Dear colleague,

Two anisotropy constants determine whether the magnetization of a uniaxial crystal lies along the axis, on a cone or in the basal plane. They also determine whether it moves between these states continuously or by a jump. Below I derive the phase diagram, the stability limits and the thermal signature, and then apply them to a model of a Nd₂Fe₁₄B crystal.

## 1. Premises and the form of the energy

The magnetization is uniform and has a fixed magnitude, so its state is a unit vector $\mathbf m$. Let $\theta$ be the angle between $\mathbf m$ and the crystal axis $z$. There is no applied field, and magnetostatic energy is left out. The free energy per volume is taken at a fixed mechanical constraint, and its dependence on $\mathbf m$ is a polynomial of at most fourth order.

I further assume that this polynomial is unchanged by any rotation about $z$. A fourfold axis would also admit a term $\sin^4\theta\cos4\varphi$, with $\varphi$ the azimuth of $\mathbf m$; its coefficient is set to zero here.

Rotational invariance leaves polynomials in $m_z$ and $m_x^2+m_y^2=1-m_z^2$, hence polynomials in $m_z$. Time reversal changes $\mathbf m$ into $-\mathbf m$ and leaves the free energy unchanged in zero field, so odd powers of $m_z$ drop out. What remains is

$$A_0+A_1m_z^2+A_2m_z^4 .$$

Insert $m_z^2=1-\sin^2\theta$ and collect powers:

$$(A_0+A_1+A_2)-(A_1+2A_2)\sin^2\theta+A_2\sin^4\theta .$$

The first bracket does not depend on direction. With $K_1=-(A_1+2A_2)$ and $K_2=A_2$, the anisotropy energy per volume is

$$E=K_1\sin^2\theta+K_2\sin^4\theta .$$

This fixes the sign convention: positive $K_1$ favours the axis at small $\theta$.

## 2. One variable on a closed interval

Set $s=\sin^2\theta$. Then

$$E(s)=K_1s+K_2s^2,\qquad 0\le s\le1 ,$$

where $s=0$ is the axis and $s=1$ is the plane. An intermediate $s$ describes two cones, one about $+z$ and one about $-z$.

A small change of direction makes a small change of $s$. Conversely, every allowed value close to a given $s$ is reached by a small change of direction. A direction is therefore a local minimum of the energy precisely when its $s$ is a local minimum of $E(s)$ on the closed interval. The ends must be included, because a minimum there need not have zero slope in $s$.

## 3. Positive $K_2$: axis, cone, plane

For $K_2\ne0$, completing the square gives

$$E(s)=K_2\,(s-s_0)^2-\frac{K_1^2}{4K_2},\qquad s_0=-\frac{K_1}{2K_2}.$$

When $K_2>0$, the energy grows with the distance of $s$ from $s_0$. The minimum is thus the point of the interval nearest to $s_0$, and there are three cases:

- If $K_1\ge0$, then $s_0\le0$ and the nearest point is $s=0$, the easy axis.
- If $-2K_2<K_1<0$, then $0<s_0<1$ and the minimum is $s_0$ itself, the easy cone.
- If $K_1\le-2K_2$, then $s_0\ge1$ and the nearest point is $s=1$, the easy plane.

The cone angle therefore obeys

$$\sin^2\theta_c=-\frac{K_1}{2K_2}.$$

In each case $E(s)$ rises steadily away from the minimum, so there is no second local minimum in $s$ and no metastable phase.

The same result can be read from the torque and the stiffness. Differentiation with respect to the angle gives

$$\frac{dE}{d\theta}=\sin2\theta\,\left(K_1+2K_2\sin^2\theta\right),$$

$$\frac{d^2E}{d\theta^2}=2\cos2\theta\,\left(K_1+2K_2\sin^2\theta\right)+2K_2\sin^22\theta .$$

At the axis the second derivative is $2K_1$, and at the plane it is $-2(K_1+2K_2)$. On the cone the bracket vanishes, which leaves

$$\left.\frac{d^2E}{d\theta^2}\right|_{c}=2K_2\sin^22\theta_c=-\frac{2K_1(K_1+2K_2)}{K_2}.$$

The last form follows from $\sin^22\theta_c=4s_0(1-s_0)$. It is positive inside the cone region and goes to zero at both borders. The restoring stiffness for a change of $\theta$ therefore vanishes at each border.

## 4. Why both cone borders are second order

Vary $K_1$ at fixed $K_2>0$. Inserting each minimum into $E$ gives the lowest energy:

$$E_{\min}=\begin{cases}K_1+K_2,&K_1\le-2K_2\\[2pt]-K_1^2/(4K_2),&-2K_2<K_1<0\\[2pt]0,&K_1\ge0.\end{cases}$$

At $K_1=-2K_2$ the first two lines both give $-K_2$. At $K_1=0$ the last two both give zero. The energy is thus continuous.

Its first derivative with respect to $K_1$ is $1$ in the plane, $-K_1/(2K_2)$ on the cone and $0$ on the axis. These values join continuously at both borders. The second derivative is $0$, $-1/(2K_2)$ and $0$ in the three regions, so it jumps. In Ehrenfest's classification, the transitions at $K_1=0$ and $K_1+2K_2=0$ are second order.

## 5. Negative $K_2$: a jump with metastability

For $K_2<0$ the function $E(s)$ is strictly concave, because its second derivative $2K_2$ is negative. Such a function has no interior minimum, so the candidates are the two ends:

$$E(0)=0,\qquad E(1)=K_1+K_2 .$$

The axis has the lower energy if $K_1+K_2>0$, and the plane has it if $K_1+K_2<0$. The two are equal at $K_1+K_2=0$. There $dE_{\min}/dK_1$ jumps from $1$ in the plane to $0$ on the axis, so the transition is first order.

Local stability is a separate question. Near the axis $E$ starts with slope $K_1$, so the axis is a local minimum for $K_1>0$ and not for $K_1<0$. At $K_1=0$ the remaining energy $K_2s^2$ is negative, and the axis is unstable there too.

Near the plane, write $s=1-u$ with small $u\ge0$:

$$E(1-u)-E(1)=-(K_1+2K_2)u+K_2u^2 .$$

The plane is a local minimum for $K_1+2K_2<0$ and not for $K_1+2K_2>0$. At equality the term $K_2u^2$ is negative, so the plane is unstable. Both states are locally stable together for

$$0<K_1<-2K_2 .$$

Within this range the state of higher energy is metastable, except at $K_1=-K_2$, where the energies are equal. The stationary point $s_0$ now lies inside the interval and is the maximum between the two states. Seen from the axis and from the plane, the barriers per volume are

$$B_{\rm axis}=\frac{K_1^2}{4|K_2|},\qquad B_{\rm plane}=\frac{(K_1+2K_2)^2}{4|K_2|}.$$

The first is $E(s_0)$ and the second is $E(s_0)-E(1)$. At the transition both equal $|K_2|/4$.

Suppose the magnetization stays uniform and follows its local minimum until that minimum disappears. With $K_1$ rising, the plane is left at $K_1=-2K_2$. With $K_1$ falling, the axis is left at $K_1=0$. The hysteresis in $K_1$ then has the width $2|K_2|$.

The plot below collects the borders for both signs of $K_2$, with the two constants in the same arbitrary unit. For positive $K_2$ the cone fills the wedge between the axis above and the plane below. For negative $K_2$ the first-order line $K_1=-K_2$ runs midway between the two stability limits, which enclose the region where axis and plane are both locally stable.

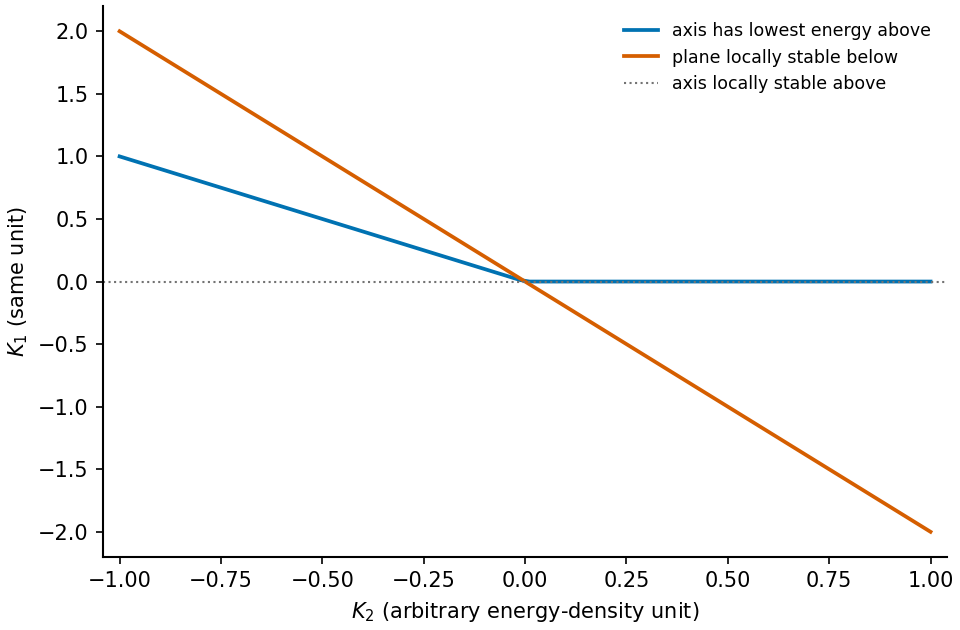

## 6. The complete diagram

For $K_2=0$ the energy is $K_1s$: positive $K_1$ selects the axis, negative $K_1$ selects the plane, and $K_1=0$ leaves all directions equal. The other cases are these:

| Sign of $K_2$ | Range of $K_1$ | State of lowest energy |
|---|---|---|
| positive | $K_1\ge0$ | axis |
| positive | $-2K_2<K_1<0$ | cone |
| positive | $K_1\le-2K_2$ | plane |
| negative | $K_1>-K_2$ | axis |
| negative | $K_1=-K_2$ | axis and plane equal |
| negative | $K_1<-K_2$ | plane |

## 7. What a temperature sweep shows

Let $K_1(T)$ and $K_2(T)$ be smooth, and let the direction-independent part $F_0(T)$ of the free energy be smooth as well. The equilibrium free energy is $F=F_0+E_{\min}$, with entropy $S=-dF/dT$ and heat capacity $C=-T\,d^2F/dT^2$, all per volume.

Take $K_2>0$, and let $K_1$ pass through zero with nonzero slope at $T_s$, from negative below to positive above. On the cone side $E_{\min}=-K_1^2/(4K_2)$. Its first derivative contains a factor $K_1$ in every term and vanishes at $T_s$, so the entropy is continuous and there is no latent heat. In its second derivative, the one term without a factor $K_1$ is $-(dK_1/dT)^2/(2K_2)$. On the axis side $E_{\min}=0$. Hence

$$C_{\rm cone}-C_{\rm axis}=\frac{T_s}{2K_2}\left(\frac{dK_1}{dT}\right)^2\quad\text{at }T_s .$$

The heat capacity steps down on heating through $T_s$.

For $K_2<0$, suppose instead that $K_1+K_2$ passes through zero with positive slope at $T_1$. The free energy of the plane minus that of the axis is $K_1+K_2$, so the entropy of the axis exceeds that of the plane by $d(K_1+K_2)/dT$. Heating through the equilibrium transition absorbs the latent heat $T_1\,d(K_1+K_2)/dT$ per volume. A calorimetric step and a latent heat thus separate the two scenarios.

## 8. Numerical illustration

Consider a model uniaxial magnet standing in for a Nd₂Fe₁₄B crystal. Its inputs are all assumed: a cone angle of 30° at 4 K, a cone that closes onto the axis at $T_s$ = 135 K, and a temperature-independent $K_2$ = 20 J/cm³. I also assume that $K_1$ varies linearly with temperature from 4 K up to and through $T_s$. The numbers below belong to this model.

**Constants at the lowest temperature.** The cone condition gives

$$\frac{K_1}{K_2}=-2\sin^2\theta_c ,$$

which is −0.500. The angle fixes this ratio, while the assumed $K_2$ supplies the energy scale. The result is $K_1$ = −10.0 J/cm³. The ratio lies between $-2$ and $0$ and $K_2$ is positive, so the cone is the stable state.

**Energy landscape.** The axis lies above the cone by $K_1^2/(4K_2)$ = 1.25 J/cm³. The plane lies above it by $K_2(1-s_0)^2$ = 11.2 J/cm³. Uniform rotation from the cone about $+z$ to the cone about $-z$ must cross the plane, so the second value is its barrier per volume. The stiffness $2K_2\sin^22\theta_c$ is 30.0 J/cm³ per square radian.

**Closing of the cone.** Let $T_0$ be the lowest temperature, 4 K. Linearity of $K_1$ and its zero at $T_s$ give

$$K_1(T)=K_1(T_0)\,\frac{T_s-T}{T_s-T_0},\qquad \sin^2\theta_c(T)=\sin^2\theta_c(T_0)\,\frac{T_s-T}{T_s-T_0}.$$

At 100 K the cone angle is 15.0°. As $T$ approaches $T_s$ from below, $\sin\theta_c$ falls to zero as $\sqrt{T_s-T}$.

**Thermal signature.** The slope of $K_1$ is $-K_1(T_0)/(T_s-T_0)$ = 0.0763 J/(cm³ K). The formula of section 7 then gives a heat-capacity step of 0.0197 J/(cm³ K) at 135 K, without latent heat. In this model the cone therefore closes continuously onto the axis, through a second-order transition at $K_1=0$.